\subsection*{Two orbitals}

\textbf{Student.} The product $E_g\otimes E_g=A_{1g}\oplus A_{2g}\oplus E_g$ contains $A_{2g}$, so the point group lets an $A_{2g}$ perturbation act inside an $E_g$ level. Why should it matter whether that perturbation is electric or magnetic?

\textbf{Lecturer.} Because time reversal relates bra and ket when both lie in one level. Two states are enough to see it. Model Cu$^{2+}$ on a magnesium site of MgO as one hole in a $d$ shell, with clamped nuclei and site symmetry $O_h$, and leave out the spin for now. Apart from a common real radial factor, the orthonormal orbitals are
\begin{equation}
u=\frac{2z^2-x^2-y^2}{\sqrt6},\quad v=\frac{x^2-y^2}{\sqrt2},\quad (\xi,\eta,\zeta)=\sqrt2\,(yz,zx,xy).
\end{equation}
Our level is the $E_g$ doublet $(u,v)$; the other three form a $T_{2g}$ triplet. Let the rotation $C_4$ about $z$ replace $x$ by $y$ and $y$ by $-x$, and let $C_3$ about $[111]$ replace $x,y,z$ by $y,z,x$. Together with the inversion, which leaves these orbitals unchanged, they generate $O_h$. With the images of $u$ and $v$ as columns,
\begin{equation}
D(C_4)=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad
D(C_3)=\frac12\begin{pmatrix}-1&-\sqrt3\\ \sqrt3&-1\end{pmatrix}.
\end{equation}
A Hermitian operator on the doublet is a real combination of the unit matrix and the Pauli matrices $\tau_x,\tau_y,\tau_z$ in the basis $(u,v)$. Under $O\to DOD^{-1}$, the rotation $C_4$ keeps $\tau_z$ and reverses $\tau_x$ and $\tau_y$, while $C_3$ gives
\begin{equation}
\tau_z\to-\tfrac12\tau_z-\tfrac{\sqrt3}{2}\tau_x,\qquad
\tau_x\to\tfrac{\sqrt3}{2}\tau_z-\tfrac12\tau_x,\qquad
\tau_y\to\tau_y.
\end{equation}
So the unit matrix is $A_{1g}$, the pair $(-\tau_z,\tau_x)$ transforms like $(u,v)$, and $\tau_y$ is $A_{2g}$.

\textbf{Student.} That is my product again, with $A_{2g}$ still in it.

\textbf{Lecturer.} Now add time reversal $T$. Without spin it is complex conjugation $K$, so $T^2=+1$. Call a Hermitian operator time-even or time-odd if $TOT^{-1}=\kappa O$ with $\kappa=+1$ or $-1$. Since $u$ and $v$ are real, even operators have real matrices and odd operators have imaginary ones. The matrices $1,\tau_x,\tau_z$ are real and $\tau_y$ is imaginary. An electrostatic potential of symmetry $A_{2g}$ must therefore be a real multiple of $\tau_y$ and a real matrix at once, so it vanishes in the doublet. A time-odd $E_g$ operator vanishes there by the same argument.

\textbf{Student.} That looks like an accident of the basis. In the states $|\pm\rangle=(u\pm iv)/\sqrt2$, the operator $\tau_y$ is diagonal and real, with eigenvalues $\pm1$.

\textbf{Lecturer.} But $T|\pm\rangle=|\mp\rangle$. Time reversal exchanges the two eigenstates of $\tau_y$, so it still reverses the operator. In your basis $T$ is conjugation followed by an exchange, and $\kappa$ is unchanged.

\textbf{Student.} Then show me an operator that gives $\tau_y$. Does the orbital angular momentum do it?

\textbf{Lecturer.} In units of $\hbar$ it is $\mathbf L=-i\,\mathbf r\times\nabla$. Differentiating the orbitals gives
\begin{equation}\label{eq:L}
\begin{array}{c|ccccc}
 &u&v&\xi&\eta&\zeta\\ \hline
L_x&-i\sqrt3\,\xi&-i\xi&i\sqrt3\,u+iv&-i\zeta&i\eta\\
L_y&i\sqrt3\,\eta&-i\eta&i\zeta&-i\sqrt3\,u+iv&-i\xi\\
L_z&0&2i\zeta&-i\eta&i\xi&-2iv
\end{array}
\end{equation}
No component has a matrix element within the doublet, in agreement with the absence of $T_{1g}$ from your product. Take products instead. Let $P$ project on the doublet, and let the octupole $W$ be the mean of the six orderings of $L_xL_yL_z$. Then
\begin{equation}
P\,\frac{3L_z^2-6}{6}\,P=-\tau_z,\qquad
P\,\frac{L_x^2-L_y^2}{2\sqrt3}\,P=\tau_x,\qquad
PWP=-\sqrt3\,\tau_y.
\end{equation}
For the last one, apply the orderings to $u$. The two with $L_z$ on the right give zero, the two with $L_z$ on the left give $-2\sqrt3\,iv$ each, and the remaining two give $\pm3iu-\sqrt3\,iv$. Their mean is $-\sqrt3\,iv$, and $\tau_yu=iv$. Since $T$ reverses $\mathbf L$, the two quadrupoles are time-even and the octupole is time-odd.

\subsection*{Energies of the doublet}

\textbf{Student.} What does that predict for a crystal under stress?

\textbf{Lecturer.} The strain tensor $e_{ij}$ is time-even, and we take the coupling to be linear in it. Its trace is $A_{1g}$ and shifts both states equally, so we drop it. The shears $(e_{yz},e_{zx},e_{xy})$ are $T_{2g}$ and have no partner among the four matrices. The remaining components,
\begin{equation}
e_u=e_{zz}-\tfrac12(e_{xx}+e_{yy}),\qquad e_v=\tfrac{\sqrt3}{2}(e_{xx}-e_{yy}),
\end{equation}
transform like $(u,v)$. With a real coupling constant $V_e$ and a time-odd $A_{2g}$ field of strength $w$, the Hamiltonian is
\begin{equation}\label{eq:H2}
H_2=V_e(-e_u\tau_z+e_v\tau_x)+w\tau_y.
\end{equation}
The Pauli matrices anticommute and square to one, so the traceless $H_2$ has a square proportional to the unit matrix. Its eigenvalues are
\begin{equation}\label{eq:E2}
\mathcal E=\pm\sqrt{a^2+w^2},\qquad a=|V_e|\sqrt{e_u^2+e_v^2}.
\end{equation}
Differentiating the lower energy with respect to $w$ gives $\langle\tau_y\rangle=-w/\sqrt{a^2+w^2}$ in that state. An $E_g$ strain alone thus splits the level without producing an octupole moment.

For numbers, take the local strain equal to that of the bulk. Hooke's law for a cubic crystal gives the stresses $s_{xx}=C_{11}e_{xx}+C_{12}(e_{yy}+e_{zz})$ and $s_{xy}=2C_{44}e_{xy}$, with cyclic partners. A compression $p$ along the unit vector $\mathbf n$ has $s_{ij}=-p\,n_in_j$, so
\begin{equation}\label{eq:strain}
e_u=-\frac{p\,(3n_z^2-1)}{2(C_{11}-C_{12})},\quad
e_v=-\frac{\sqrt3\,p\,(n_x^2-n_y^2)}{2(C_{11}-C_{12})},\quad
e_{xy}=-\frac{p\,n_xn_y}{2C_{44}}.
\end{equation}
The compiled values for MgO (R{\aa}sander 2015) are $C_{11}$ = 306 GPa, $C_{12}$ = 95 GPa and $C_{44}$ = 157 GPa. Take $p$ = 100 MPa and an assumed $V_e$ = 1 eV, so that the energies are those of the model. At $w=0$ the splitting $2a$ is 0.948 meV for compression along $[001]$, half of that along $[110]$, and zero along $[111]$. Adding an assumed $w$ = 0.1 meV to the $[001]$ case gives a splitting of 0.969 meV and $\langle\tau_y\rangle$ = −0.206.

\textbf{Student.} You put $w$ in by hand. A magnetic field is $T_{1g}$, and you have just shown that $\mathbf L$ vanishes in the doublet. What could supply an $A_{2g}$ field?

\textbf{Lecturer.} The product $B_xB_yB_z$ of the field components is time-odd, unchanged by $C_3$ and inversion, and reversed by $C_4$. To see it act, restore the triplet at an energy $\Delta$ above the doublet, remove the strain, and apply a field $B$ along $[111]$. The orbital Zeeman term is $bL_n$, with $b=\mu_BB$ and $L_n=(L_x+L_y+L_z)/\sqrt3$. By \eqref{eq:L}, the states $|t_\pm\rangle=L_n|\pm\rangle/\sqrt2$ are normalised, lie in the triplet and obey $L_n|t_\pm\rangle=\sqrt2\,|\pm\rangle\mp|t_\pm\rangle$. Each pair $|\pm\rangle,|t_\pm\rangle$ therefore has its own block,
\begin{equation}
H_\pm=\begin{pmatrix}0&\sqrt2\,b\\ \sqrt2\,b&\Delta\mp b\end{pmatrix},
\end{equation}
whose lower root is
\begin{equation}
\mathcal E_\pm=\frac{\Delta\mp b}{2}-\sqrt{\frac{(\Delta\mp b)^2}{4}+2b^2}
=-\frac{2b^2}{\Delta}\mp\frac{2b^3}{\Delta^2}+O(b^4).
\end{equation}
There is no linear term. The quadratic term is a common shift, and the cubic term is $w\tau_y$ with $w=-2b^3/\Delta^2$. For an assumed $\Delta$ = 1 eV and $B$ = 10 T, we have $b$ = 0.579 meV, and the two roots differ by 7.76 × 10⁻¹⁰ eV. The field has no matrix element inside the level, yet it splits the level at third order, through a product with the allowed symmetry and time parity.

\subsection*{The general rule}

\textbf{Student.} Your argument used real orbitals and $2\times2$ matrices. What survives for a general level?

\textbf{Lecturer.} Let a level of dimension $N$ carry a unitary representation $\Gamma$ of a finite group, the double group if spin is included. Assume that the antiunitary $T$ commutes with every group element $g$, maps the level onto itself, and has $T^2=\epsilon=\pm1$ there. For a Hermitian $O$ of time parity $\kappa$, and states $\phi,\psi$ in the level, define
\begin{equation}
F_O(\phi,\psi)=\langle T\phi|O\psi\rangle.
\end{equation}
This form is linear in both arguments, because the antilinearity of $T$ cancels that of the bra. Antiunitarity means $\langle\alpha|\beta\rangle=\langle T\beta|T\alpha\rangle$. Using it, then the time parity, then hermiticity, we get
\begin{equation}\label{eq:swap}
F_O(\phi,\psi)=\langle TO\psi|T^2\phi\rangle
=\epsilon\kappa\,\langle OT\psi|\phi\rangle
=\epsilon\kappa\,F_O(\psi,\phi).
\end{equation}
The form is symmetric for $\epsilon\kappa=+1$ and antisymmetric for $\epsilon\kappa=-1$.

\textbf{Student.} That is a statement about your form. I asked about matrix elements.

\textbf{Lecturer.} As $\phi$ runs through the level, so does $T\phi$. Hence $F_O$ vanishes if and only if the matrix of $O$ in the level vanishes. Because $T$ commutes with $g$, we also have $F_{gOg^{-1}}(g\phi,g\psi)=F_O(\phi,\psi)$, so the matrices transform as the forms do. Bilinear forms carry $\Gamma^*\otimes\Gamma^*$, and $\Gamma^*$ is equivalent to $\Gamma$, since $T$ is an invertible antilinear map of the level that commutes with the group. The symmetric forms thus carry the symmetric square $[\Gamma^2]$, and the antisymmetric forms carry the antisymmetric square $\{\Gamma^2\}$. Equation \eqref{eq:swap} assigns them as follows:
\begin{equation}\label{eq:rule}
\begin{array}{c|cc}
 &\text{time-even}&\text{time-odd}\\ \hline
T^2=+1&[\Gamma^2]&\{\Gamma^2\}\\
T^2=-1&\{\Gamma^2\}&[\Gamma^2]
\end{array}
\end{equation}
By Schur's lemma, a set of operators that transforms irreducibly has zero matrix in the level unless its representation occurs in the square shown.

For the characters, diagonalise $D(g)$, with eigenvalues $\lambda_i$ and trace $\chi(g)$. The symmetric products of eigenvectors have eigenvalues $\lambda_i\lambda_j$ with $i\le j$, and the antisymmetric ones have $i<j$. Since $\sum_i\lambda_i^2=\chi(g^2)$, the two sums are
\begin{equation}\label{eq:char}
\chi_{[\Gamma^2]}(g)=\frac{\chi(g)^2+\chi(g^2)}{2},\qquad
\chi_{\{\Gamma^2\}}(g)=\frac{\chi(g)^2-\chi(g^2)}{2}.
\end{equation}

\textbf{Student.} So the condition is necessary. Could a representation occur in the square with no operator to match it?

\textbf{Lecturer.} Count dimensions. Every Hermitian matrix on the level is the sum of an even and an odd part, $(O\pm TOT^{-1})/2$, so those two real spaces have dimensions adding to $N^2$. Independent Hermitian matrices give independent forms, so the dimensions cannot exceed those of the corresponding squares, $N(N\pm1)/2$. These also add to $N^2$, and both bounds are reached. For $O_h$, whose single-valued irreducible representations are real, each multiplicity is the number of independent real coupling constants.

Now compare with the doublet. Inversion acts trivially, so the $24$ proper rotations suffice. Write $C_2=C_4^2$, and $C_2'$ for the twofold rotations about face diagonals. The squares of the five classes lie in $1,C_3,1,C_2,1$, which gives
\begin{equation}\label{eq:table}
\begin{array}{c|rrrrr}
 &1&8C_3&3C_2&6C_4&6C_2'\\ \hline
A_{2g}&1&1&1&-1&-1\\
T_{1g}&3&0&-1&1&-1\\
T_{2g}&3&0&-1&-1&1\\ \hline
E_g:\ \chi(g)&2&-1&2&0&0\\
E_g:\ \chi(g^2)&2&-1&2&2&2\\
{[E_g^2]}&3&0&3&1&1\\
\{E_g^2\}&1&1&1&-1&-1
\end{array}
\end{equation}
The character of $A_{1g}$ is $1$ in every class, so $[E_g^2]=A_{1g}\oplus E_g$ and $\{E_g^2\}=A_{2g}$. These are the three real matrices and the one imaginary matrix that we found by hand.

\textbf{Student.} Do you need $T$ to map the level onto itself?

\textbf{Lecturer.} Take the single state $|+\rangle$ and the group generated by $C_3$, which multiplies it by $e^{-2\pi i/3}$. A one-dimensional representation has no antisymmetric square, so the first row of \eqref{eq:rule} would forbid every time-odd operator. Yet $\langle+|\tau_y|+\rangle=1$. Here $T|+\rangle$ is orthogonal to $|+\rangle$, so the rule cannot do without that premise.

\subsection*{Spin reverses the assignment}

\textbf{Student.} A hole has spin $\tfrac12$, so its true time reversal squares to $-1$. Haven't you used the wrong row all along?

\textbf{Lecturer.} For spin-independent operators, $K$ acting on the orbitals satisfies every premise. With spin we can test the other row. Let $\sigma_x,\sigma_y,\sigma_z$ be the spin Pauli matrices and $T=-i\sigma_yK$, so that $T^2=-1$. On the spin doublet $\Gamma_6$ alone, the unit matrix is even and $A_{1g}$, while the three $\sigma_i$ are odd and transform as $T_{1g}$.

The full level is the quartet $\Gamma_8=E_g\otimes\Gamma_6$. Its sixteen basis operators are products of an orbital and a spin matrix, and their time parities multiply. With $A_{2g}\otimes T_{1g}=T_{2g}$ and $E_g\otimes T_{1g}=T_{1g}\oplus T_{2g}$ from \eqref{eq:table}, they sort into
\begin{equation}\label{eq:list}
\begin{aligned}
\text{even:}&\quad 1\ (A_{1g}),\quad \tau_z,\tau_x\ (E_g),\quad \tau_y\sigma_i\ (T_{2g});\\
\text{odd:}&\quad \tau_y\ (A_{2g}),\quad \sigma_i\ (T_{1g}),\quad \tau_z\sigma_i,\tau_x\sigma_i\ (T_{1g}\oplus T_{2g}).
\end{aligned}
\end{equation}
That makes six even operators and ten odd ones.

For a rotation by $\varphi$, the spin doublet has $\chi(g)=2\cos(\varphi/2)$ and $\chi(g^2)=2\cos\varphi$. Equation \eqref{eq:char} gives $1$ for its antisymmetric square and $1+2\cos\varphi$ for its symmetric square, the characters of $A_{1g}$ and $T_{1g}$. Multiplying the spin characters by those of $E_g$ gives
\begin{equation}
\begin{array}{c|rrrrr}
 &1&8C_3&3C_2&6C_4&6C_2'\\ \hline
\Gamma_8:\ \chi(g)&4&-1&0&0&0\\
\Gamma_8:\ \chi(g^2)&4&1&-4&0&-4\\
{[\Gamma_8^2]}&10&1&-2&0&-2\\
\{\Gamma_8^2\}&6&0&2&0&2
\end{array}
\end{equation}
An extra rotation by $2\pi$ changes neither $\chi(g)^2$ nor $\chi(g^2)$, so these columns cover the double group. Reducing the last two rows,
\begin{equation}
\{\Gamma_8^2\}=A_{1g}\oplus E_g\oplus T_{2g},\qquad
[\Gamma_8^2]=A_{2g}\oplus2T_{1g}\oplus T_{2g}.
\end{equation}
The even operators of \eqref{eq:list} fill the antisymmetric square and the odd ones fill the symmetric square, as the second row of \eqref{eq:rule} demands.

\textbf{Student.} So the same $\tau_y$ was antisymmetric before and is symmetric now?

\textbf{Lecturer.} The symmetry belongs to the form, which contains $T$. If $T=UK$ with $U$ unitary, the matrix of $F_O$ is $U^\dagger O$. Without spin $U=1$, and that matrix is the antisymmetric $\tau_y$. With spin it is $\tau_y\otimes i\sigma_y$, a direct product of two antisymmetric matrices, which is symmetric.

\textbf{Student.} But your even list now includes $T_{2g}$. Shear was forbidden a moment ago.

\textbf{Lecturer.} It can now couple through $\tau_y\sigma_i$, a product of two odd factors. The sign of $\tau_y$ under $C_4$ makes these three operators transform like $(yz,zx,xy)$. Since $T_{2g}$ occurs once in $\{\Gamma_8^2\}$, there is one new constant $V_t$, and \eqref{eq:H2} becomes
\begin{equation}
H_4=V_e(-e_u\tau_z+e_v\tau_x)+\tau_y\,(w+\mathbf c\cdot\boldsymbol\sigma),\qquad
\mathbf c=V_t\,(e_{yz},e_{zx},e_{xy}).
\end{equation}
Setting $V_t=0$ recovers the orbital result. For any $V_t$, the operator $\mathbf c\cdot\boldsymbol\sigma$ commutes with $H_4$ and has eigenvalues $\pm c$, where $c=|\mathbf c|$. In each of its eigenspaces we have the doublet problem with $w$ replaced by $w\pm c$, so \eqref{eq:E2} gives
\begin{equation}\label{eq:E4}
\mathcal E=\pm\sqrt{a^2+(w\pm c)^2},
\end{equation}
with independent signs. At $w=0$ the Hamiltonian is time-even, and the quartet splits into two Kramers pairs separated by $2\sqrt{a^2+c^2}$.

By \eqref{eq:strain}, $c$ is zero for compression along $[001]$, $|V_t|p/(4C_{44})$ along $[110]$, and $|V_t|p/(2\sqrt3\,C_{44})$ along $[111]$. With the earlier $p$ and $V_e$, an assumed $V_t$ = 0.2 eV and $w=0$, the model's splittings are:
\begin{center}
\begin{tabular}{ccc}
Compression axis & Orbital doublet (meV) & Quartet (meV)\\ \hline
$[001]$ & 0.948 & 0.948\\
$[110]$ & 0.474 & 0.478\\
$[111]$ & 0 & 0.0735
\end{tabular}
\end{center}

The splitting at $w=0$ is plotted against the angle $\theta$ as the compression axis turns from $[001]$ through $[111]$ to $[110]$, with $p$ = 100 MPa, $V_e$ = 1 eV and $V_t$ = 0.2 eV held fixed. The two descriptions nearly agree except close to $[111]$, where the $E_g$ strain vanishes. There the orbital doublet becomes degenerate, while the shear coupling keeps the two Kramers pairs of the quartet 0.0735 meV apart.

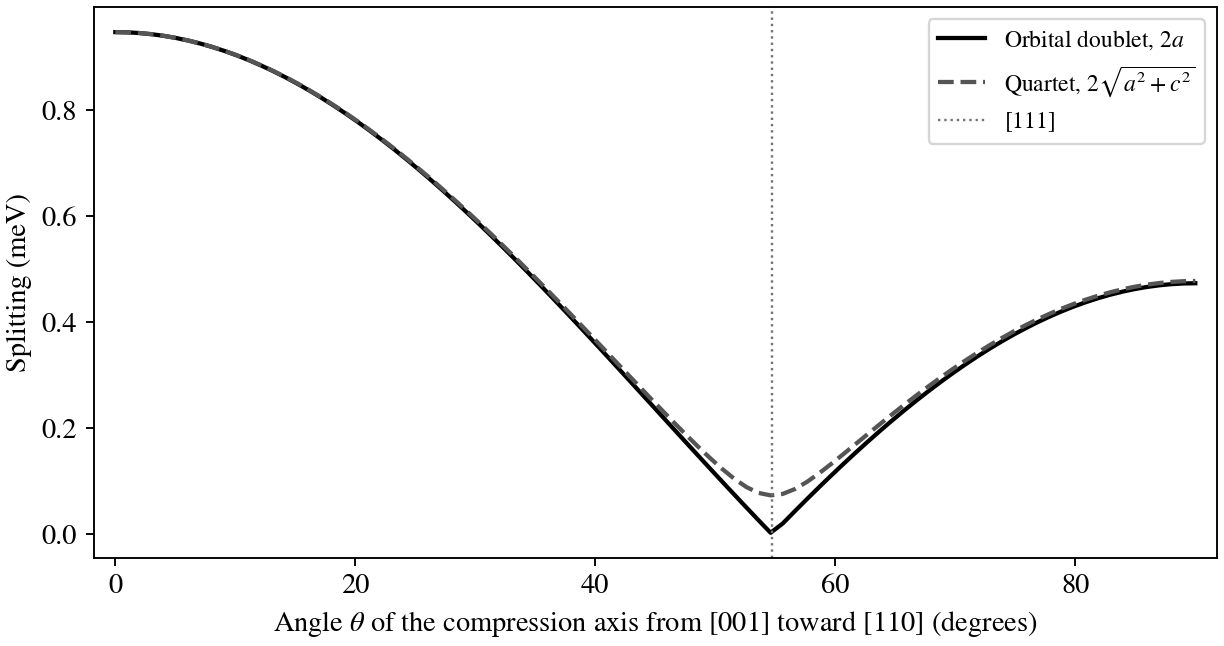

\textbf{Student.} Then no strain separates the members of a Kramers pair, but by \eqref{eq:E4} the $A_{2g}$ field does so when $c$ is nonzero as well.

\textbf{Lecturer.} Yes. For the $[110]$ compression with $w$ = 0.1 meV, the four energies are $\pm$0.271 meV and $\pm$0.247 meV, so each pair is split by 0.0246 meV. An electrostatic $A_{2g}$ potential has no matrix element in either description, because $A_{2g}$ is absent from both $[E_g^2]$ and $\{\Gamma_8^2\}$. Both of those squares contain $E_g$, so the $E_g$ strain is active with or without spin. The label $A_{2g}$ lies in $\{E_g^2\}$ and in $[\Gamma_8^2]$, and in both cases the operator that carries it inside the level is time-odd.